# Predicting how a field-activated failure rate responds

The off-state drift layer of a SiC MOSFET is modelled here as a one-sided abrupt junction with uniform doping $N$, permittivity $\varepsilon$ and thickness $d$. It blocks a voltage $V$, with the built-in voltage set to zero. Under a fixed cosmic-ray flux, a depleted slice $dx$ at field magnitude $E$ is assumed to contribute $k\,e^{-b/E}dx$ to the failure rate $\lambda$. The prefactor $k$ and the activation field $b$ are constants, and undepleted material contributes nothing.

With $q$ the elementary charge and $x$ the depth below the junction, Poisson's equation gives

$$E(x)=E_m\left(1-\frac{x}{W}\right),\qquad E_m=\sqrt{\frac{2qNV}{\varepsilon}},\qquad W=\frac{\varepsilon E_m}{qN}=2\left(\frac{V}{E_m}\right),$$

provided $W\le d$, the non-punch-through condition.

The device breaks down at $V_B$ = 10 kV, when $E_m$ reaches a critical field $E_c$ and $W$ reaches $d$. We assume $E_c$ = 2.5 MV/cm, a relative permittivity of 10 and $b$ = 30 MV/cm, so all results belong to the model. Then $N$ = 1.73 × 10¹⁵ cm⁻³ and $d$ = 80 µm. The reference state is 60 percent of breakdown: $V$ = 6 kV, $E_m$ = 1.94 MV/cm, $W$ = 62.0 µm and $u\equiv b/E_m$ = 15.5.

## The rate and its exponent

> **Predict.** Over what depth do the failures originate?

Near the junction $b/E\approx u+ux/W$, so the local rate decays over a depth $W/u=2(V/b)$, here 4 µm. We therefore expect $\lambda\approx k(W/u)e^{-u}$.

To check this, integrate over field instead of depth:

$$\lambda=\frac{k\varepsilon}{qN}\,G(E_m),\qquad G(E)=\int_0^{E}e^{-b/E'}dE'.$$

The substitution $t=b/E'-u$ gives

$$\lambda=k\,\frac{\varepsilon E_m^2}{qNb}\,e^{-u}J(u)=2\left(\frac{V}{b}\right)k\,e^{-u}J(u),\qquad J(u)=\int_0^\infty\frac{e^{-t}\,dt}{(1+t/u)^2}.\tag{1}$$

For $E_m\ll b$, expanding the denominator yields $J=1-2/u+6/u^2-\dots$ Below, "leading order" means $J=1$, and "full" means that $J$ is retained.

> **Predict.** What is the voltage exponent $n=\partial\ln\lambda/\partial\ln V$?

The contributing depth is proportional to $V$ and supplies 1. Since $u\propto V^{-1/2}$, the exponential supplies $u/2$. To leading order,

$$n\approx n_0=1+\frac{b}{2E_m}.\tag{2}$$

The full exponent follows from $dG/dE=e^{-b/E}$: it is $n=(u/2)/J=1+u/2-1/u+\dots$ At the reference state $n_0$ = 8.75 and $n$ = 8.69.

Each change below starts from the reference state, and a prime marks the new value.

## Change 1: raise the voltage

> **Predict.** The voltage is multiplied by $r$ = 1.1. Does the rate rise by a similar factor?

The contributing depth grows and the peak field rises, so both factors increase the rate. A fixed exponent suggests $r^{n_0}$ = 2.30. Equation (1) gives, to leading order,

$$\frac{\lambda'}{\lambda}=r\exp\left[u\left(1-r^{-1/2}\right)\right],$$

which is 2.26; the full ratio is 2.25. The rate more than doubles. The fixed exponent overshoots because $n_0$ falls as $V$ rises.

## Change 2: lower the doping

> **Predict.** At fixed voltage, $N$ is multiplied by $r$ = 0.8. More material is now depleted. Does the rate rise?

It falls. The depletion width grows to 69.3 µm, still less than $d$, but the contributing depth $2(V/b)$ is unchanged and the peak field drops. With $u\propto N^{-1/2}$, the doping exponent is $u/2=n_0-1$, suggesting a factor of 0.178. To leading order,

$$\frac{\lambda'}{\lambda}=\exp\left[-u\left(r^{-1/2}-1\right)\right],$$

which is 0.161; the full ratio is 0.162.

## Change 3: double the voltage class

> **Predict.** The layer is redesigned for twice the breakdown voltage, with the same $E_c$, and runs at the same fraction of breakdown. Does the rate grow by $2^{n_0}$?

It does not, because Eq. (2) holds at fixed doping. The redesign halves $N$ and doubles $d$ and $V$, leaving $E_m$ and $u$ unchanged. The voltage and doping exponents combine to $n_0-(n_0-1)=1$. Equation (1) confirms $\lambda'/\lambda$ = 2, with $J$ retained: the same field profile is stretched over twice the depth.

## Change 4: thin the layer

> **Predict.** At fixed $V$ and $N$, the layer is thinned to $sW$ with $s$ = 0.8. Does removing material lower the rate?

Nothing changes until the thickness reaches $W$. Beyond that point the field punches through to a heavily doped substrate, taken to drop no voltage. Thinning removes the weak-field tail and forces the remaining field upward, so we expect an increase.

The fields $E_1$ at the junction and $E_2$ at the substrate obey $E_1-E_2=sE_m$ by Poisson's equation, and $E_1+E_2=E_m/s$ because the voltage is fixed. Hence

$$p\equiv\frac{E_1}{E_m}=\frac{1+s^2}{2s},\qquad \frac{E_2}{E_m}=\frac{1-s^2}{2s},\qquad \frac{\lambda'}{\lambda}=\frac{G(E_1)-G(E_2)}{G(E_m)}.$$

The peak field rises by 2.5 percent and stays below $E_c$. Dropping $G(E_2)$, which is 3.7 × 10⁻²⁵ of $G(E_m)$, leaves the leading-order ratio $p^2\exp[u(1-1/p)]$ = 1.53. The full ratio is 1.53.

## Change 5: raise the activation field

> **Predict.** With $k$ and the field profile fixed, $b$ is multiplied by $r$ = 1.1. Is the response weaker or stronger than for the same fractional rise in voltage?

It is stronger and opposite in sign, because $u$ is linear in $b$ and the contributing depth varies as $1/b$. The leading-order exponent is $-(1+u)=1-2n_0$, suggesting a factor of 0.208. Equation (1) gives $\lambda'/\lambda=r^{-1}e^{-u(r-1)}$ = 0.193 to leading order, and the full ratio is 0.195. The rate falls by a factor of 5.13, whereas the same fractional rise in voltage raised it by a factor of 2.25.

The factor $r$ is varied in the plot for each of the five changes in turn (with $s=r$ for the thickness), giving the rate ratio with $J$ retained, always from the reference state with $u$ = 15.5. The activation field acts most strongly, followed in the opposite direction by voltage and doping, while a change of voltage class at the same fraction of breakdown only scales the rate by $r$. Thickness has no effect until it drops below $W$, after which the rate rises.

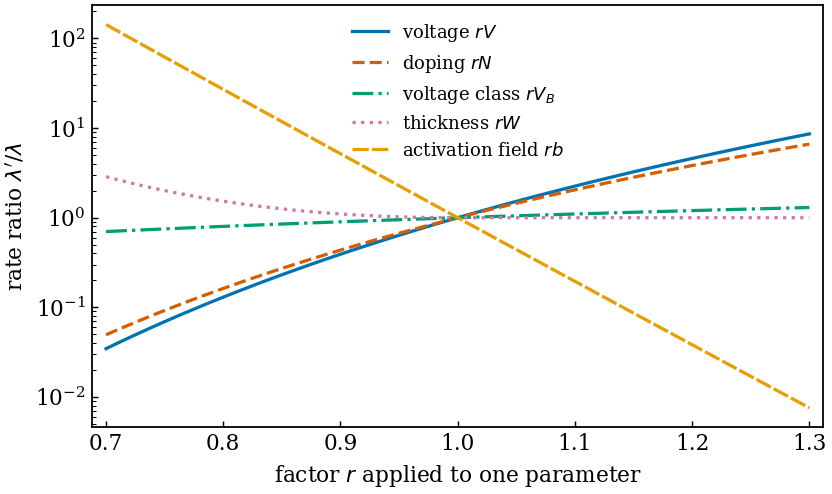

